# Sampling limits in Bragg coherent diffraction imaging, inferred from fringe data

## 1. Problem

A gold nanocrystal of unknown size is illuminated coherently. Its 111 reflection is recorded on a pixel detector while the crystal is rocked. Find the plane spacing $d$, the extent $D$ of the crystal, and the shortest detector distance and largest rocking step that sample the intensity adequately, each with its standard deviation.

All readings are made for the exercise and rounded as data are. The sign ± introduces a standard deviation.

| Quantity | Reading |
|---|---|
| Photon energy $E$ | 9.000 ± 0.010 keV |
| Scattering angle $2\theta$ | 34.02° ± 0.02° |
| Detector distance $L$ | 1.200 ± 0.005 m |
| Pixel size $p$ | 0.055 mm |
| Rocking step $\Delta\omega$ of the survey scan | 0.005° |

The survey scan gives two profiles through the peak. One runs along the detector line perpendicular to the scattering plane. The other is the rocking curve of the central pixel. The two minima of order $n$, one on each side of the peak, are separated by $X_n$ on the detector and by $W_n$ in rocking angle.

| $n$ | $X_n$ (pixels), ± 0.3 | $W_n$ (degrees), ± 0.002 |
|---|---|---|
| 1 | 28.9 | 0.127 |
| 2 | 49.0 | 0.222 |
| 3 | 69.3 | 0.313 |
| 4 | 90.0 | 0.400 |
| 5 | 110.1 | 0.492 |

A second, coarse rocking scan with step $\Delta\omega_c$ = 0.032° shows fringes far from the peak with a period of $P'$ = 3.5 ± 0.1 steps. Explain this reading too.

**Premises.**

- The incident wave is plane and monochromatic. Scattering is kinematical, without absorption or refraction.
- The detector is in the far field and normal to the diffracted beam. A reading is the intensity at the centre of a pixel.
- Angular offsets from the Bragg peak are kept to first order. Angles in formulas are in radians.
- For the inference, the crystal is assumed to be a homogeneous, unstrained sphere with a diameter below an assumed bound $D_0$ = 1000 nm. The inferred values belong to this model.
- The period $P'$ is taken as the limiting period for fringes of high order.
- Reading errors are independent and Gaussian with zero mean, and are propagated to first order. The pixel size and the rocking steps carry no error.

## 2. The sampled points

Let $\lambda=hc/E$ and $k=2\pi/\lambda$. Put $z$ along the reciprocal lattice vector $\mathbf G$ and $y$ normal to the scattering plane. At the peak the incident and diffracted wave vectors are

$$\mathbf k_i=k(\cos\theta,0,-\sin\theta),\qquad \mathbf k_f=k(\cos\theta,0,\sin\theta),$$

so that $G=2k\sin\theta=2\pi/d$. Define $\mathbf Q=\mathbf k_f-\mathbf k_i-\mathbf G$ in the frame of the crystal.

A step of one pixel turns $\mathbf k_f$ by $p/L$. A rocking step about $y$ turns $\mathbf k_f-\mathbf k_i$ by $\Delta\omega$ in the crystal frame; the sense that moves it towards $+x$ counts as positive. The three steps in $\mathbf Q$ are

$$\mathbf b_1=\frac{kp}{L}(-\sin\theta,0,\cos\theta),\quad \mathbf b_2=\frac{kp}{L}(0,1,0),\quad \mathbf b_3=G\,\Delta\omega\,(1,0,0). \tag{1}$$

The samples lie on the oblique lattice $\mathbf Q_{\mathbf j}=\sum_i j_i\mathbf b_i$ with integer $j_i$. Its cell volume is $v=b_1b_2b_3\cos\theta$, where $b_i=|\mathbf b_i|$.

## 3. The sampling limits

Let $\rho(\mathbf r)$ be the scattering density of the reflection, complex in general and zero outside the crystal. The amplitude is $A(\mathbf Q)=\int\rho\,e^{i\mathbf Q\cdot\mathbf r}d^3r$, and the intensity is

$$I=|A|^2=\int C(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}d^3r,\qquad C(\mathbf r)=\int\rho(\mathbf r'+\mathbf r)\,\rho^*(\mathbf r')\,d^3r'.$$

The autocorrelation $C$ vanishes unless $\mathbf r$ joins two points of the crystal. Let $D_i$ be the width of the crystal along $\mathbf b_i$, meaning the distance between the two enclosing planes normal to $\mathbf b_i$. Along that direction $C$ is confined between $-D_i$ and $D_i$. The intensity therefore has twice the bandwidth of the amplitude.

Define dual vectors by $\mathbf a_i\cdot\mathbf b_l=2\pi\delta_{il}$. For an unbounded lattice of samples, Poisson's summation formula gives

$$\frac{v}{(2\pi)^3}\sum_{\mathbf j}I(\mathbf Q_{\mathbf j})\,e^{-i\mathbf Q_{\mathbf j}\cdot\mathbf r}=\sum_{\mathbf m}C\Big(\mathbf r+\sum_i m_i\mathbf a_i\Big), \tag{2}$$

with integer $m_i$. The samples thus determine a periodic sum of copies of $C$. The central cell of this sum is the parallelepiped $|\mathbf b_i\cdot\mathbf r|\le\pi$. Each copy stays in its own cell if $b_iD_i\le\pi$, that is, if the oversampling ratios satisfy

$$\sigma_i\equiv\frac{2\pi}{b_iD_i}\ge2,\qquad i=1,2,3. \tag{3}$$

Then $C$ can be cut out of (2), and $I$ follows at every $\mathbf Q$. Condition (3) is what "adequate sampling" means here. The obliqueness of the lattice enters it through the directions in which the $D_i$ are measured.

Inserting (1) gives $L\ge2pD_i/\lambda$ for $i=1,2$ and $\Delta\omega\le d/(2D_3)$. If no width exceeds $D$, adequate sampling is ensured by

$$\boxed{L\ge L_{\min}=\frac{2pD}{\lambda},\qquad \Delta\omega\le\Delta\omega_{\max}=\frac{d}{2D}.} \tag{4}$$

## 4. Forward model

For a sphere of diameter $D$, all $D_i$ equal $D$. The slice at distance $x$ from the centre has area $\pi(D^2/4-x^2)$. Its Fourier transform gives

$$\frac{A(Q)}{A(0)}=\frac{3(\sin\xi-\xi\cos\xi)}{\xi^3},\qquad \xi=\frac{QD}{2}. \tag{5}$$

On a line through the peak, $I/I(0)$ is the transform of the autocorrelation of the normalised slice area,

$$c(x)=\frac{6}{5D}(1-t)^3(1+3t+t^2),\qquad t=\frac{|x|}{D}\le1,$$

with $c=0$ beyond. A step $b$ repeats $c$ with period $2\pi/b=\sigma D$. Since $c>0$ for all $|x|<D$, the copies overlap as soon as $\sigma<2$. For such a line scan the limit (3) is sharp.

The plot below shows the periodic sum of copies of $c$ that such a scan determines, multiplied by $D$, over the range $0\le x\le D$. For $\sigma\ge2$ the sum is $c$ itself and falls to zero at $x=D$. For $\sigma=5/3$ and $\sigma=4/3$ the neighbouring copy adds to it beyond $x=(\sigma-1)D$, so the error grows and reaches further inwards as the sampling becomes coarser.

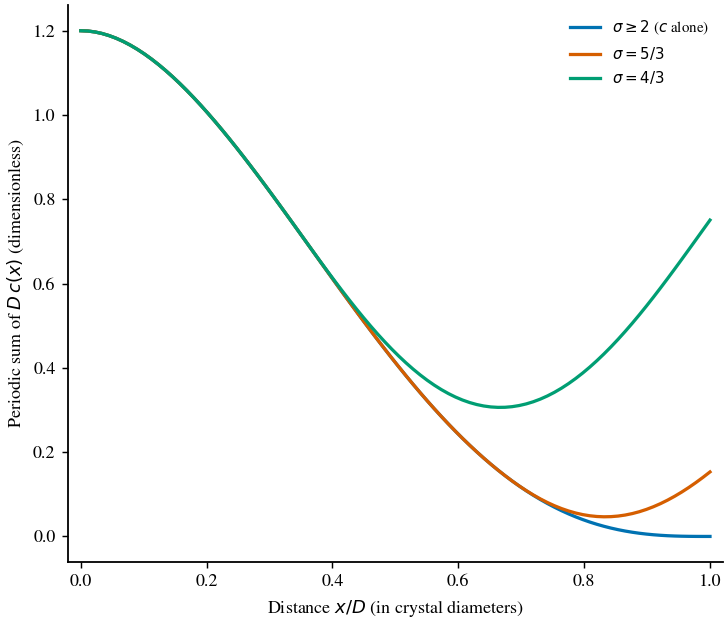

The minima of (5) lie at the positive roots $\xi_n$ of $\tan\xi=\xi$. Define $z_n=2\xi_n/\pi$:

| $n$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $z_n$ | 2.861 | 4.918 | 6.942 | 8.955 | 10.963 |

The two minima of order $n$ are $4\xi_n/D=2\pi z_n/D$ apart in $Q$. Dividing by $kp/L$ and by $G$ gives

$$X_n=z_nP,\quad P=\frac{\lambda L}{pD};\qquad W_n=z_n\Omega,\quad \Omega=\frac dD. \tag{6}$$

Here $P=\sigma_2$ is the fringe period in pixels, and $\Omega=\sigma_3\Delta\omega$ is the fringe period in rocking angle.

## 5. Inversion

**Plane spacing.** The energy gives $\lambda$ = 0.1378 nm. Bragg's law gives $d=\lambda/(2\sin\theta)$ = 0.2355 nm.

**Sampling of the survey.** With $D=D_0$, (4) asks for $L\ge$ 0.798 m and $\Delta\omega\le$ 0.00675°. The survey meets both conditions. Its minima can therefore be located between samples by interpolation, and their orders found by counting.

**Fringe periods.** Let $s_X$ be the standard deviation of each $X_n$. Minimising $\chi^2=\sum_n(X_n-z_nP)^2/s_X^2$ gives

$$P=\frac{\sum_n z_nX_n}{S},\qquad S=\sum_n z_n^2.$$

This estimate is linear in the data, so its variance is $s_P^2=\sum_n(z_n/S)^2s_X^2=s_X^2/S$. The same formulas give $\Omega$ from the $W_n$. With $S$ = 280.9,

- $P$ = 10.030 ± 0.018 pixels, with $\chi^2$ = 3.4;
- $\Omega$ = 0.04486° ± 0.00012°, with $\chi^2$ = 2.3.

Each fit has 4 degrees of freedom, so $\chi^2$ has mean 4 and standard deviation $\sqrt8$. Both values lie within one standard deviation of the mean.

**Size.** Solve (6) for the size in wavelengths, $N=D/\lambda$. The detector and the rocking curve give

$$N_1=\frac{L}{pP},\qquad N_2=\frac{1}{2\Omega\sin\theta}. \tag{7}$$

The corresponding diameters are $\lambda N_1$ = 299.7 nm along $y$ and $\lambda N_2$ = 300.7 nm along $x$. These two share the error of $\lambda$. The estimates $N_1$ and $N_2$ share no reading, so they are the ones to average.

## 6. Propagation of errors

Write $\delta$ for an error, $s$ for a standard deviation and $\varepsilon$ for a relative standard deviation. For the Bragg angle define $\varepsilon_\theta=s_\theta\cot\theta$, where $s_\theta$ is half the standard deviation of $2\theta$. Logarithmic differentiation of (7) gives

$$\delta\ln N_1=\delta\ln L-\delta\ln P,\qquad \delta\ln N_2=-\delta\ln\Omega-\cot\theta\,\delta\theta.$$

Independent errors add in quadrature:

$$\varepsilon_1^2=\varepsilon_L^2+\varepsilon_P^2,\qquad \varepsilon_2^2=\varepsilon_\Omega^2+\varepsilon_\theta^2.$$

| Source | $L$ | $P$ | $\Omega$ | $\theta$ | $E$ |
|---|---|---|---|---|---|
| $\varepsilon$ (%) | 0.42 | 0.18 | 0.27 | 0.057 | 0.11 |

Hence $\varepsilon_1$ = 0.45 %, with the larger part from the distance, and $\varepsilon_2$ = 0.27 %, with the larger part from the fringe period.

**Consistency.** The sphere requires equal widths along $x$ and $y$. The normalised difference is $|\ln(N_1/N_2)|/\sqrt{\varepsilon_1^2+\varepsilon_2^2}$ = 0.65. It is below one, so the data agree with that requirement.

**Weighted mean.** Put $\ln N=w_1\ln N_1+w_2\ln N_2$ with $w_1+w_2=1$. The variance $w_1^2\varepsilon_1^2+w_2^2\varepsilon_2^2$ is least for

$$w_1=\frac{\varepsilon_2^2}{\varepsilon_1^2+\varepsilon_2^2},\qquad\text{where it equals}\qquad \varepsilon_N^2=\frac{\varepsilon_1^2\varepsilon_2^2}{\varepsilon_1^2+\varepsilon_2^2}.$$

This gives $w_1$ = 0.265, $N$ = 2181 and $\varepsilon_N$ = 0.23 %.

**Lengths.** Both $D=\lambda N$ and $d=\lambda/(2\sin\theta)$ inherit the error of the energy:

$$\varepsilon_D^2=\varepsilon_N^2+\varepsilon_E^2,\qquad \varepsilon_d^2=\varepsilon_\theta^2+\varepsilon_E^2.$$

**Limits.** In terms of $N$, (4) reads

$$L_{\min}=2pN,\qquad \Delta\omega_{\max}=\frac{1}{4N\sin\theta}.$$

The wavelength has cancelled, so an error in the energy affects neither limit. The relative standard deviation of $L_{\min}$ is $\varepsilon_N$. In $\Delta\omega_{\max}$ the Bragg angle appears both directly and through $N_2$, and the two contributions must be added before squaring:

$$\delta\ln\Delta\omega_{\max}=-w_1\,\delta\ln N_1+w_2\,\delta\ln\Omega-w_1\cot\theta\,\delta\theta,$$

$$\varepsilon_\omega^2=w_1^2(\varepsilon_1^2+\varepsilon_\theta^2)+w_2^2\varepsilon_\Omega^2.$$

The result is $\varepsilon_\omega$ = 0.23 %. Treating $d$ and $D$ in (4) as independent would give 0.29 %, overstating the relative variance by $2\varepsilon_E^2+2w_2\varepsilon_\theta^2$.

**Linearisation.** At a distance $Y$ from the central pixel, and at a rocking offset $\omega$, the unexpanded lengths of $\mathbf Q$ are

$$2k\sin\Big(\tfrac12\arctan\frac YL\Big)=\frac{kY}{L}\Big(1-\frac{3Y^2}{8L^2}+\dots\Big),\qquad 2G\sin\frac\omega2=G\omega\Big(1-\frac{\omega^2}{24}+\dots\Big).$$

At the fifth minima the relative corrections have magnitudes 2.4 × 10⁻⁶ and 7.7 × 10⁻⁷. They are below a hundredth of $\varepsilon_P$ and $\varepsilon_\Omega$, respectively.

**Results.**

| Quantity | Inferred value |
|---|---|
| $d$ | 0.2355 ± 0.0003 nm |
| $D$ | 300.4 ± 0.8 nm |
| $L_{\min}$ | 239.9 ± 0.6 mm |
| $\Delta\omega_{\max}$ | 0.02245° ± 0.00005° |

A margin of three standard deviations on each limit requires $L\ge$ 241.6 mm and $\Delta\omega\le$ 0.0223°.

## 7. The coarse scan

The coarse step exceeds $\Delta\omega_{\max}$; its oversampling ratio is $\sigma=d/(D\,\Delta\omega_c)$ = 1.40. The fringes come from the square of the bracket in (5),

$$(\sin\xi-\xi\cos\xi)^2=\frac{1+\xi^2}{2}\,(1+\cos\phi),\qquad \phi=2\xi+2\arctan\frac1\xi.$$

Their phase grows at the rate $d\phi/d\xi=2\xi^2/(1+\xi^2)$. In the limit $\xi\gg1$, to which $P'$ refers, the phase is $2\xi=QD$ and advances by $2\pi/\sigma$ per step. A period read from samples fixes this advance up to its sign and to a multiple of $2\pi$. With the apparent period chosen as $P'\ge2$, this means $1/\sigma=m\pm1/P'$ for an integer $m$. The sizes compatible with the period are therefore the positive values of

$$D=\frac{d}{\Delta\omega_c}\Big(m\pm\frac1{P'}\Big). \tag{8}$$

Five of them lie below $D_0$: 120, 301, 542, 723 and 964 nm. Differentiating (8) gives the variance of each,

$$s^2=\Big(\frac{d\,s_{P'}}{\Delta\omega_c P'^2}\Big)^2+D^2\varepsilon_d^2.$$

The second candidate, with $m=1$ and the minus sign, is 301 ± 3 nm. It agrees with the survey within one standard deviation.

Taking the fringes at face value selects $m=0$ and the size 120 nm. Inserted in (4), that size gives a step limit of $P'\Delta\omega_c/2$ = 0.056°, which the coarse scan appears to meet. Because $P'\ge2$, every scan passes such a test against its own apparent period. The size used in (4) must therefore come from other information, here the bound $D_0$ and the survey that satisfies it.